## Appendix: Radius sensitivity of the tunnel field in a tapered hole

### Model and dimensional analysis

Each memory cell is modelled as a long coaxial capacitor with the local channel radius $R$ and no axial field. Channel and surrounding gate are equipotentials. A voltage $V>0$ drops across a charge-free dielectric of uniform permittivity and conformal thickness $t$. By Gauss's law the field magnitude varies inversely with distance from the axis. Integration from $R$ to $R+t$ gives the tunnel field at the channel surface:

$$E=\frac{V}{R\ln(1+x)}=\frac Vt f(x),\qquad f(x)=\frac{x}{\ln(1+x)},\qquad x=\frac tR .$$

Thus $Et/V$ depends on $x$ alone. At fixed $V$ and $t$, $d\ln x=-d\ln R$, so

$$S\equiv\frac{\partial\ln E}{\partial\ln R}=-1+\frac{x}{(1+x)\ln(1+x)} .$$

With $u=\ln(1+x)$, $S=-1+\int_0^1e^{-us}\,ds$, which falls monotonically from $0$ to $-1$ as $x$ grows.

Multiplying both lengths by a common factor divides $E$ by it, so the thickness sensitivity at fixed $R$ is $S_t\equiv\partial\ln E/\partial\ln t=-1-S$. For the hole radius $a=R+t$ at fixed $t$, $da=dR$ gives $S_a\equiv\partial\ln E/\partial\ln a=(1+x)S$.

### Limits and crossovers

Inserting $\ln(1+x)=x-x^2/2+x^3/3-\dots$ for small $x$, and $\ln(1+x)=L+1/x-\dots$ with $L=\ln x$ for large $x$, gives these leading terms:

| | Planar, $x\ll1$ | Thin wire, $x\gg1$ |
|---|---|---|
| $f$ | $1+x/2-x^2/12$ | $x/L-1/L^2$ |
| $S$ | $-x/2+5x^2/12$ | $-1+1/L-(L+1)/(xL^2)$ |
| $S_a$ | $-x/2-x^2/12$ | $-x+x/L-1-1/L^2$ |

Three crossovers follow, with radii quoted for $t=$ 16 nm:

- The estimate $x/2$ exceeds $|S|$ by 10% at $x=$ 0.121 ($R=$ 132 nm).
- The field responds inversely to the hole radius, $S_a=-1$, at $x=e-1$ ($R=$ 9.31 nm).
- Radius and thickness weigh equally, $S=S_t=-1/2$, where $2x=(1+x)\ln(1+x)$, at $x=$ 3.92 ($R=$ 4.08 nm).

Compared with the exact $|S|$ on logarithmic axes, the planar estimate $x/2$ agrees at small $x$ but is 10% too high at the first marked crossover, $x=$ 0.121, and keeps growing while $|S|$ stays below 1. The hole-radius sensitivity $|S_a|$, also taken at fixed $t$, passes 1 at $x=e-1$, and the thickness sensitivity $|S_t|$, taken at fixed $R$, falls below $|S|$ at $x=$ 3.92. All curves are for fixed $V$ and depend on $x$ alone.

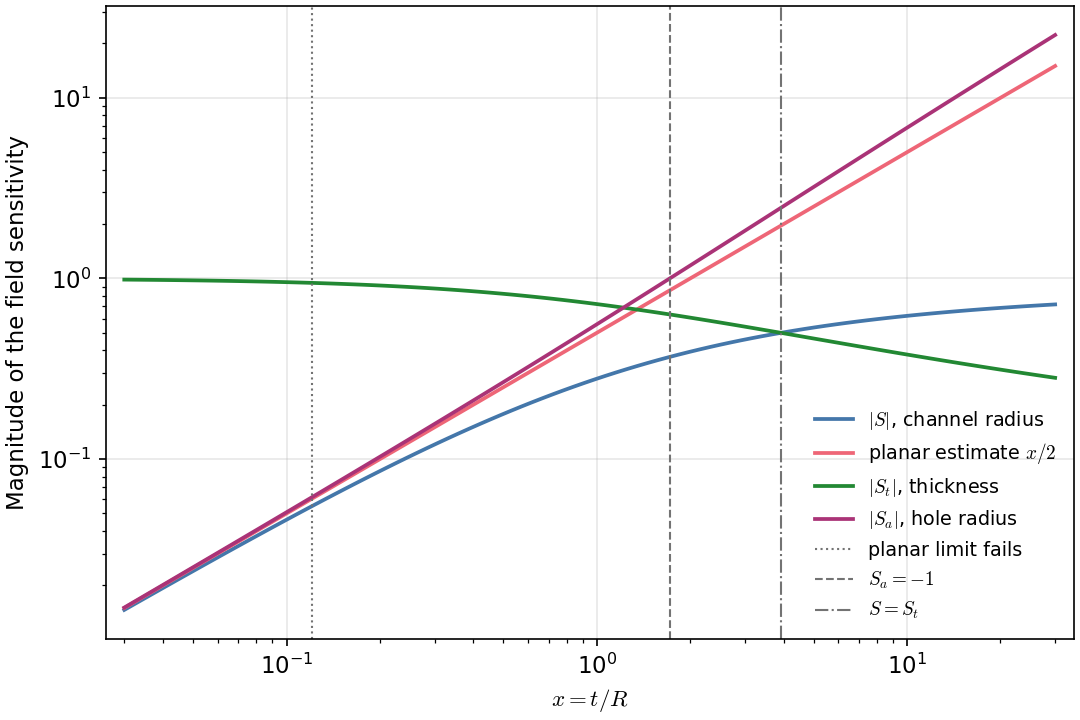

### Equalising a taper

A cell of radius $R'=R(1+\delta)$ has $y=x/(1+\delta)$. At fixed voltage its field differs by the fraction $\epsilon=f(y)/f(x)-1$. Restoring $E$ requires

$$\frac{V'}{V}=\frac{f(x)}{f(y)}=\frac1{1+\epsilon}=1-\epsilon+\epsilon^2-\dots$$

The fractional voltage correction is therefore equal and opposite to the field change to first order.

At fixed field, $V\propto g(R)=R\ln(1+t/R)$, with $g''=-t^2/[R(R+t)^2]$. For small $|\delta|$,

$$\frac{V'}{V}=1-S\delta-K\delta^2+O(\delta^3),\qquad K=\frac{x^2}{2(1+x)^2\ln(1+x)} .$$

Because $g$ is concave, the linear rule $V(1-S\delta)$ overshoots $V'$ on both sides of the reference cell. For wide cells ($y\ll1$), $V'\simeq Et(1-y/2)$ saturates at the planar value. For narrow cells ($y\gg1$), $V'\simeq ER'(\ln y+1/y)$ tends to zero.

### Numbers

For $R=$ 20 nm and 16 nm of oxide, $x=$ 0.800, between the first two crossovers. Then $f=$ 1.36, $S=$ −0.244, $S_t=$ −0.756, $S_a=$ −0.439 and $K=$ 0.168. The planar estimate $-x/2$ overstates $|S|$ by 64%.

Take $V=$ 14 V and an assumed taper from 24 to 16 nm:

| Radius (nm) | Field at fixed $V$ (V/nm) | Equalising $V'$ (V) | Linear rule (V) |
|---|---|---|---|
| 16 | 1.262 | 13.21 | 13.32 |
| 20 | 1.191 | 14.00 | 14.00 |
| 24 | 1.142 | 14.60 | 14.68 |

Let injection follow the Fowler–Nordheim law for a triangular barrier set by the surface field, $J\propto E^2e^{-B/E}$, with an assumed $B=$ 25 V/nm. At fixed voltage the model's narrowest cell then carries 9.9 times the current density of its widest. A program-voltage spread of 1.39 V across the taper equalises both field and current density.